\section*{Pump-noise suppression in a Rydberg-atom maser}

\subsection*{Model}

Rb atoms, treated as two-level systems, enter a single-mode cavity in the upper of two Rydberg levels and cross it one at a time. Atomic decay and field damping during a transit are omitted. The photon number $n$ decays at the energy decay rate $\kappa$ into a reservoir at zero temperature. Each lost photon is counted independently with probability $\eta$, the overall efficiency: the output port's share of $\kappa$ times the detector efficiency.

\emph{Pump.} A clock offers slots at intervals $p/r$, each filled independently with probability $p$. The number of atoms in a time $t$ spanning many slots is binomial, with mean $rt$ and variance $(1-p)rt$. Thus $r$ is the injection rate, $p=1$ is regular injection and $p\to0$ is Poissonian injection.

\emph{Gain.} During a transit the atom--cavity detuning (an angular frequency) is swept as $\beta t$, from far below to far above resonance. The states $|{\uparrow},n\rangle$ and $|{\downarrow},n+1\rangle$ are coupled by $\hbar g\sqrt{n+1}$. By the Landau--Zener formula the atom leaves a photon with probability
\begin{equation}
q(n)=1-e^{-a(n+1)},\qquad a=\frac{2\pi g^2}{\beta}.
\end{equation}
Take $n\gg1$ and replace $n+1$ by $n$. The steady state obeys $rq(\bar n)=\kappa\bar n$, or
\begin{equation}
x=\theta\,(1-e^{-x}),\qquad x=a\bar n,\qquad \theta=\frac{ra}{\kappa}.
\label{eq:mean}
\end{equation}
A positive root exists above the threshold $\theta=1$. From here on $q$ means $q(\bar n)$, and the logarithmic slope of the gain is
\begin{equation}
\epsilon=\frac{\bar n\,q'(\bar n)}{q}=\frac{x}{e^x-1}.
\label{eq:slope}
\end{equation}

\subsection*{Fluctuations}

Assume small fluctuations $\delta n$, with $q(n)$ linear over their range, and angular frequencies $\Omega\ll r$, so that the noise sources are white. The photon number and the count rate $i$ then obey
\begin{equation}
\delta\dot n=-\Gamma\,\delta n+f_g-f_c-f_u,\qquad
\delta i=\eta\kappa\,\delta n+f_c,
\end{equation}
with $\Gamma=\kappa-rq'(\bar n)=\kappa(1-\epsilon)$. The three forces are independent, and $\langle f_j(t)f_j(t')\rangle=D_j\,\delta(t-t')$. Counted and uncounted losses carry shot noise, $D_c=\eta\kappa\bar n$ and $D_u=(1-\eta)\kappa\bar n$. The gain noise adds the randomness of emission to that of arrival:
\begin{equation}
D_g=rq(1-q)+q^2(1-p)r=\kappa\bar n\,(1-pq).
\end{equation}
The variance is $(D_g+D_c+D_u)/2\Gamma$, so the Fano factor is
\begin{equation}
F=\frac{\langle\delta n^2\rangle}{\bar n}=\frac{1-pq/2}{1-\epsilon}.
\label{eq:fano}
\end{equation}
For Fourier components $\propto e^{-i\Omega t}$, with $\delta\tilde\imath$ the transform of $\delta i$,
\begin{equation}
\delta\tilde\imath=\frac{\eta\kappa\,(\tilde f_g-\tilde f_u)+(\Gamma-\eta\kappa-i\Omega)\,\tilde f_c}{\Gamma-i\Omega}.
\end{equation}
Add the three noise powers and divide by the two-sided shot-noise level $\eta\kappa\bar n$:
\begin{equation}
S(\Omega)=1+\frac{\eta\kappa^2(2\epsilon-pq)}{\Gamma^2+\Omega^2}
=1+\frac{2\eta\kappa\Gamma\,(F-1)}{\Gamma^2+\Omega^2}.
\label{eq:spec}
\end{equation}
The output is called amplitude squeezed when $S<1$. Equations \eqref{eq:fano} and \eqref{eq:spec} hold for any emission probability with $\epsilon<1$.

Far above threshold, $\theta\gg1$, the sweep gives $q\to1$, $\epsilon\to0$ and $\bar n=r/\kappa$. Hence
\begin{equation}
\langle\delta n^2\rangle=\bar n\left(1-\frac p2\right),\qquad
S(\Omega)=1-\eta p\,\frac{\kappa^2}{\kappa^2+\Omega^2}.
\label{eq:result}
\end{equation}

\subsection*{Question}

A regularly injected model maser ($p=1$) has the assumed parameters $r_0$ = 20000 s$^{-1}$, $\kappa_0$ = 10 s$^{-1}$, $a$ = 0.01 and $\eta_0$ = 0.8, so that $\theta$ = 20. Its noise is read at $\Omega\to0$ and at the fixed frequency $\Omega_1=2\kappa_0$. Predict the sign and size of the response of $\bar n$, $F$, $S(0)$ and $S(\Omega_1)$ to each separate change, first by reasoning and then by calculation.

\begin{enumerate}
\item[(a)] One atom in five is lost at random before the cavity.
\item[(b)] The clock runs twice as fast.
\item[(c)] $\kappa$ is doubled at fixed $\eta$.
\item[(d)] $\kappa$ is doubled by adding wall absorption.
\item[(e)] The sweep is replaced by resonant transits whose Rabi angle $\varphi$ is uniformly distributed modulo $\pi$, independently for each atom.
\item[(f)] The clock is slowed until $\theta=3/2$.
\end{enumerate}

\subsection*{Reasoning}

Far above threshold each atom leaves one photon, which stays for a random time of mean $1/\kappa$. A slot of age $t$ therefore accounts for a stored photon with probability $w=pe^{-\kappa t}$. Independent slots add their variances:
\begin{equation}
\langle\delta n^2\rangle=\frac rp\int_0^\infty w(1-w)\,dt=\frac r\kappa\left(1-\frac p2\right).
\end{equation}
Over times long compared with $1/\kappa$ the escaping photons copy the pump statistics; over short times the random escape restores shot noise. By \eqref{eq:result} the dip $1-S$ has depth $\eta p$ and half-width $\kappa$. The reference maser has $F=1/2$, and its dip is $\eta_0$ at zero frequency and $\eta_0/5$ at $\Omega_1$.

\textbf{(a)} Random loss empties slots, so both $r$ and $p$ fall by a fifth. Then $\bar n$ falls by a fifth, $F$ rises to $3/5$, and the dip shrinks by a fifth at both frequencies.

\textbf{(b)} The mean $\bar n$ doubles. The variance, the photocurrent noise and the shot-noise level double with it, so $F$ and $S$ stay unchanged.

\textbf{(c)} The storage time halves, and so does $\bar n$. Neither $F$ nor $S(0)$ depends on the storage time. The dip becomes twice as wide, and its value at $\Omega_1$ grows from $\eta_0/5$ to $\eta_0/2$.

\textbf{(d)} The intracavity field is that of (c), but the output port's share of the loss halves: $\eta=\eta_0/2$. The dip is half as deep and twice as wide as in the reference. Thus $S(0)$ rises by $\eta_0/2$, whereas the dip at $\Omega_1$ grows to $\eta_0/4$. The sign of the response depends on frequency.

\textbf{(e)} Now $q=\langle\sin^2\varphi\rangle=1/2$ and $\epsilon=0$. Half the atoms, chosen at random, leave no photon, which is equivalent to emptying half the slots. The mean $\bar n$ halves, $F$ rises to $3/4$, and the dip halves at both frequencies.

\textbf{(f)} The mean $\bar n$ falls to order $1/a$. Emission becomes random ($q<1$), and an upward fluctuation now raises the gain ($\epsilon>0$), which weakens the restoring rate $\Gamma$. Both effects raise the noise. To first order in $x$, $\epsilon=1/\theta$, so $\Gamma$ is about $\kappa/3$. With $0<q<1$ this suggests $F$ between $3/2$ and $3$. The dip should then turn into a peak, with $S(0)-1$ between $3\eta_0$ and $12\eta_0$.

\subsection*{Calculation}

Solve \eqref{eq:mean} for $x$, take $\epsilon$ from \eqref{eq:slope}, and evaluate \eqref{eq:fano} and \eqref{eq:spec}. In (e) use $q=1/2$, $\epsilon=0$ and $\bar n=r_0/2\kappa_0$.

\begin{center}
\begin{tabular}{lccccc}
\hline
Case & $\theta$ & $\bar n$ & $F$ & $S(0)$ & $S(\Omega_1)$\\
\hline
reference & 20.0 & 2000 & 0.500 & 0.200 & 0.840\\
(a) atoms lost & 16.0 & 1600 & 0.600 & 0.360 & 0.872\\
(b) faster clock & 40.0 & 4000 & 0.500 & 0.200 & 0.840\\
(c) $2\kappa_0$, fixed $\eta$ & 10.0 & 1000 & 0.500 & 0.200 & 0.600\\
(d) wall absorption & 10.0 & 1000 & 0.500 & 0.600 & 0.800\\
(e) random Rabi angle & -- & 1000 & 0.750 & 0.600 & 0.920\\
(f) slower clock & 1.5 & 87 & 1.894 & 4.820 & 1.129\\
\hline
\end{tabular}
\end{center}

Rows (a)--(e) match the predictions to one part in a thousand. In (f), $q$ = 0.583 and $\Gamma/\kappa$ = 0.374; both $F$ and $S(0)$ lie in the predicted ranges.

In (d) the response changes sign where the two dips are equal:
\begin{equation}
\frac{\eta_0\kappa_0^2}{\kappa_0^2+\Omega^2}=\frac{2\eta_0\kappa_0^2}{4\kappa_0^2+\Omega^2}
\quad\Longrightarrow\quad \Omega=\sqrt2\,\kappa_0 .
\end{equation}
The added absorption weakens the squeezing below 14.1 rad\,s$^{-1}$ and strengthens it above that frequency.

Compared with the reference maser, both ways of doubling $\kappa$ give a dip twice as wide, as the spectra $S(\Omega)$ plotted for $p=1$ and fixed $r_0$ and $a$ show. In (c) the efficiency stays at $\eta$ = 0.8 and the dip keeps its depth, whereas in (d) it falls to $\eta$ = 0.4 and the depth halves. Curve (d) therefore starts above the reference, crosses it at $\sqrt2\,\kappa_0$ and lies below it at $\Omega_1$.

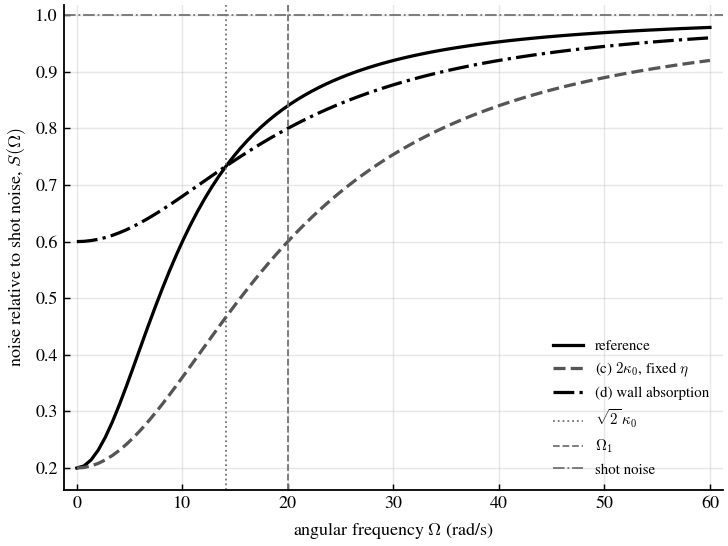

As the clock is slowed, $F-1$ and $S-1$ change sign together, at $2\epsilon=pq$. For $p=1$ this condition reads
\begin{equation}
2x=(e^x-1)(1-e^{-x})\quad\Longleftrightarrow\quad\cosh x=1+x .
\end{equation}
Its positive root is $x$ = 1.62, which corresponds to $\theta$ = 2.02. The regularly injected model maser gives amplitude-squeezed output for injection rates above 2020 s$^{-1}$, and noise above the shot-noise level at the lower rate of (f).